## Question

A vapour chamber for chip cooling has a horizontal wick of thickness $w$ = 0.2 mm, fed with liquid at the end $x=0$. The wick has dried out over the heated length $L$ = 50 mm, which begins at the feed. At $t=0$ liquid is readmitted while a uniform heat flux $q$ = 1 W/cm² stays on.

The chamber is a model system with these assumed parameters:

- wick: porosity $\varepsilon$ = 0.7, permeability $K$ = 10⁻¹⁰ m², effective pore radius $r$ = 0.05 mm
- liquid: surface tension $\sigma$ = 0.02 N/m, density $\rho$ = 800 kg/m³, viscosity $\mu$ = 3 × 10⁻⁴ kg/(m s), latent heat $h$ = 5 × 10⁵ J/kg

Predict how the rewetting time $t_L$ of the whole heated length responds to each change below, first by reasoning and then by calculation. Each change is made alone, starting from the reference state.

- **(a)** The flux rises to 1.2 W/cm².
- **(b)** The wick is made 0.3 mm thick, with the same pore structure.
- **(c)** The porosity rises to 0.8, with $K$ and $r$ held fixed.
- **(d)** All pore dimensions grow by the factor $s$ = 1.5 at fixed porosity and thickness.
- **(e)** The flux rises to 2 W/cm².

## Solution

### The front law

Premises:

- The wetted part $0<x<l(t)$ is saturated with liquid, and the flow obeys Darcy's law.
- The liquid enters at saturation temperature, and the flux $q$ evaporates it uniformly over the wetted part. Heat stored in the dry part is left out.
- The capillary pressure $2\sigma/r$ at the front drives the flow. The feed is at vapour pressure, and the vapour pressure is uniform.

The liquid crossing position $x$ must fill new pores at the front and replace what evaporates between $x$ and $l$. Per unit width, the mass flow is

$$\dot m'(x)=\varepsilon\rho w\,\frac{dl}{dt}+\frac{q\,(l-x)}{h}.$$

Darcy's law gives a pressure gradient of magnitude $\mu\dot m'/(\rho K w)$. Integrating it from $0$ to $l$ and equating the drop to the capillary pressure gives

$$\frac{\mu\varepsilon}{K}\,l\frac{dl}{dt}+\frac{\mu q\,l^2}{2\rho K w h}=\frac{2\sigma}{r}.$$

Since $l\,dl/dt=\tfrac12\,d(l^2)/dt$, this equation is linear in $l^2$. With $l(0)=0$ its solution is

$$l^2=l_m^2\left(1-e^{-t/\tau}\right),\qquad l_m^2=\frac{4\sigma\rho K w h}{r\mu q},\qquad \tau=\frac{\varepsilon\rho w h}{q}.$$

The front approaches $l_m$ without reaching it in finite time. A heated length $L\ge l_m$ therefore never rewets fully.

### A form suited to comparison

Define

$$D=\frac{l_m^2}{\tau}=\frac{4\sigma K}{\varepsilon r\mu},\qquad u=\frac{L^2}{l_m^2}=\frac{r\mu q L^2}{4\sigma\rho K w h}.$$

$D$ is the initial growth rate of $l^2$, and it contains neither $q$ nor $w$. For $u<1$, setting $l=L$ gives

$$t_L=\frac{L^2}{D}\,f(u),\qquad f(u)=\frac{-\ln(1-u)}{u}=\sum_{n=0}^{\infty}\frac{u^n}{n+1}.$$

The factor $L^2/D$ is the time without evaporation, and $f$ is the delay factor due to evaporation. All coefficients of the series are positive, so $f$ increases with $u$.

The logarithmic slope of $f$ is

$$S=\frac{d\ln f}{d\ln u}=\frac{u}{(1-u)\,[-\ln(1-u)]}-1.$$

By the series, $S$ is the mean of $n$ under the weights $u^n/(n+1)$, and $dS/d\ln u$ is the variance of $n$, which is positive. Thus $\ln f$ is a convex function of $\ln u$ and lies above its tangent:

$$\frac{f(ku)}{f(u)}>k^{S(u)}\qquad(k\neq1,\; ku<1).$$

This inequality bounds the size of a response before the new time is calculated.

**Reference state.** The limiting length is $l_m$ = 65.3 mm, with $\tau$ = 5.60 s and $D$ = 762 mm²/s. Hence $u$ = 0.586, $S$ = 0.605 and $t_L$ = 4.94 s. Without evaporation the time would be $L^2/D$ = 3.28 s.

### Prediction by reasoning

**(a) Longer.** More flux leaves $D$ unchanged and raises $u$ in proportion to $q$. The time grows by more than the factor 1.12, which is the flux ratio raised to the power $S$.

**(b) Shorter.** A thicker wick carries more liquid, but it also has more pore volume to fill. These two effects cancel in $D$. What remains is the smaller share of the flow lost to evaporation: $u\propto1/w$. The new time lies between 0.782 and 1 times the old one.

**(c) Longer, in proportion to $\varepsilon$.** There is more volume to fill, while $l_m$ and $u$ do not contain $\varepsilon$. The factor is 1.14.

**(d) Shorter.** Geometric scaling gives $r\to sr$ and $K\to s^2K$. The capillary pressure falls by the factor $s$, but the permeability gains $s^2$, so $K/r$ rises by $s$. Then $D$ rises by $s$ and $u$ falls by $s$. Both shorten the time, so the new time is less than $1/s$ = 0.667 of the old one. The tangent bound places it above $s^{-1-S}$ = 0.522.

**(e) No finite rewetting time.** Full rewetting requires $u<1$, that is, a flux below

$$q_c=\frac{4\sigma\rho K w h}{r\mu L^2}.$$

Here $q_c$ = 1.71 W/cm², and the new flux exceeds it. The front stalls inside the heated length.

### Calculation

For (a) to (d), the new $u$ and $D$ are inserted in $t_L=(L^2/D)f(u)$.

| Case | $u$ | $D$ in mm²/s | $t_L$ in s | $t_L$ relative to reference |
|---|---|---|---|---|
| reference | 0.586 | 762 | 4.94 | 1 |
| (a) higher flux | 0.703 | 762 | 5.67 | 1.15 |
| (b) thicker wick | 0.391 | 762 | 4.16 | 0.843 |
| (c) higher porosity | 0.586 | 667 | 5.64 | 1.14 |
| (d) coarser pores | 0.391 | 1140 | 2.77 | 0.562 |
| (e) flux doubled | 1.17 | 762 | none | none |

The four finite times have the predicted signs and lie within the predicted bounds. Cases (b) and (d) share the same $u$, because $w$ and $K/r$ are raised by the same factor. Their times differ by that factor, since $D$ responds to $K/r$ but not to $w$.

The heat flux $q$ is varied in the figure, which shows $t_L$ for the reference wick and for changes (b) to (d), each made alone, with $L$ = 50 mm and all other parameters at their reference values. At low flux the curve for the thicker wick joins the reference curve, while those for higher porosity and coarser pores remain separate from it. The reference and higher-porosity curves steepen as $q$ approaches their common limit $q_c$ = 1.71 W/cm².

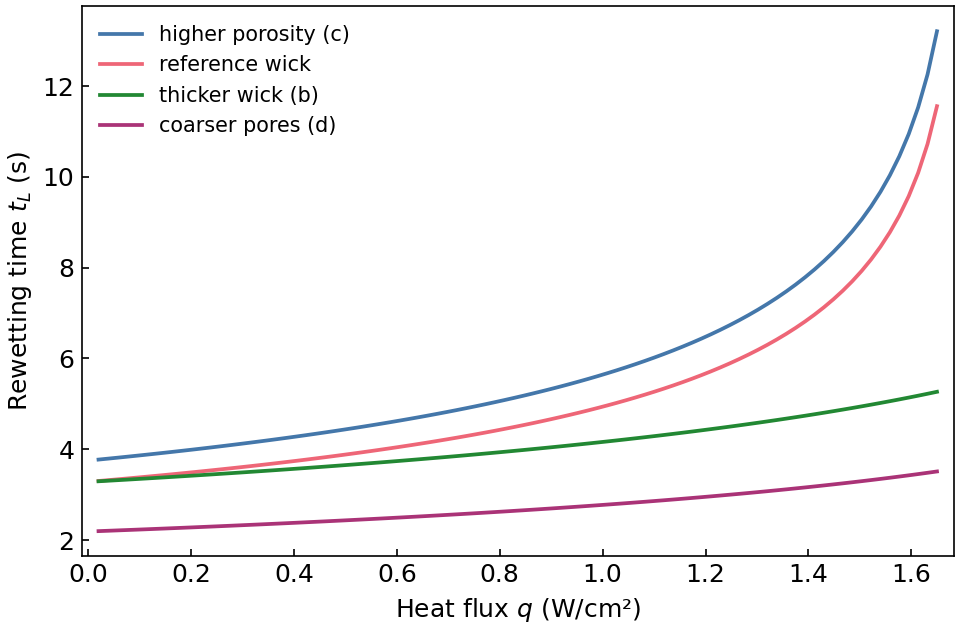

In case (e), $l_m\propto q^{-1/2}$, so doubling the flux divides the limiting length by $\sqrt2$. The front approaches 46.2 mm, and a strip of 3.81 mm at the far end stays dry.

The early motion barely distinguishes this failure from the reference case. Expanding the front law gives

$$l^2=Dt\left(1-\frac{t}{2\tau}+\dots\right),$$

so the flux enters first through the correction $t/(2\tau)$. After 1 s the front stands at 26.4 mm in the reference state and at 25.3 mm with the flux doubled, a reduction of 4.18 %.

**Result.** Higher flux and higher porosity lengthen the rewetting time; a thicker wick and coarser pores shorten it. Once the flux reaches $q_c$, complete rewetting does not occur in finite time.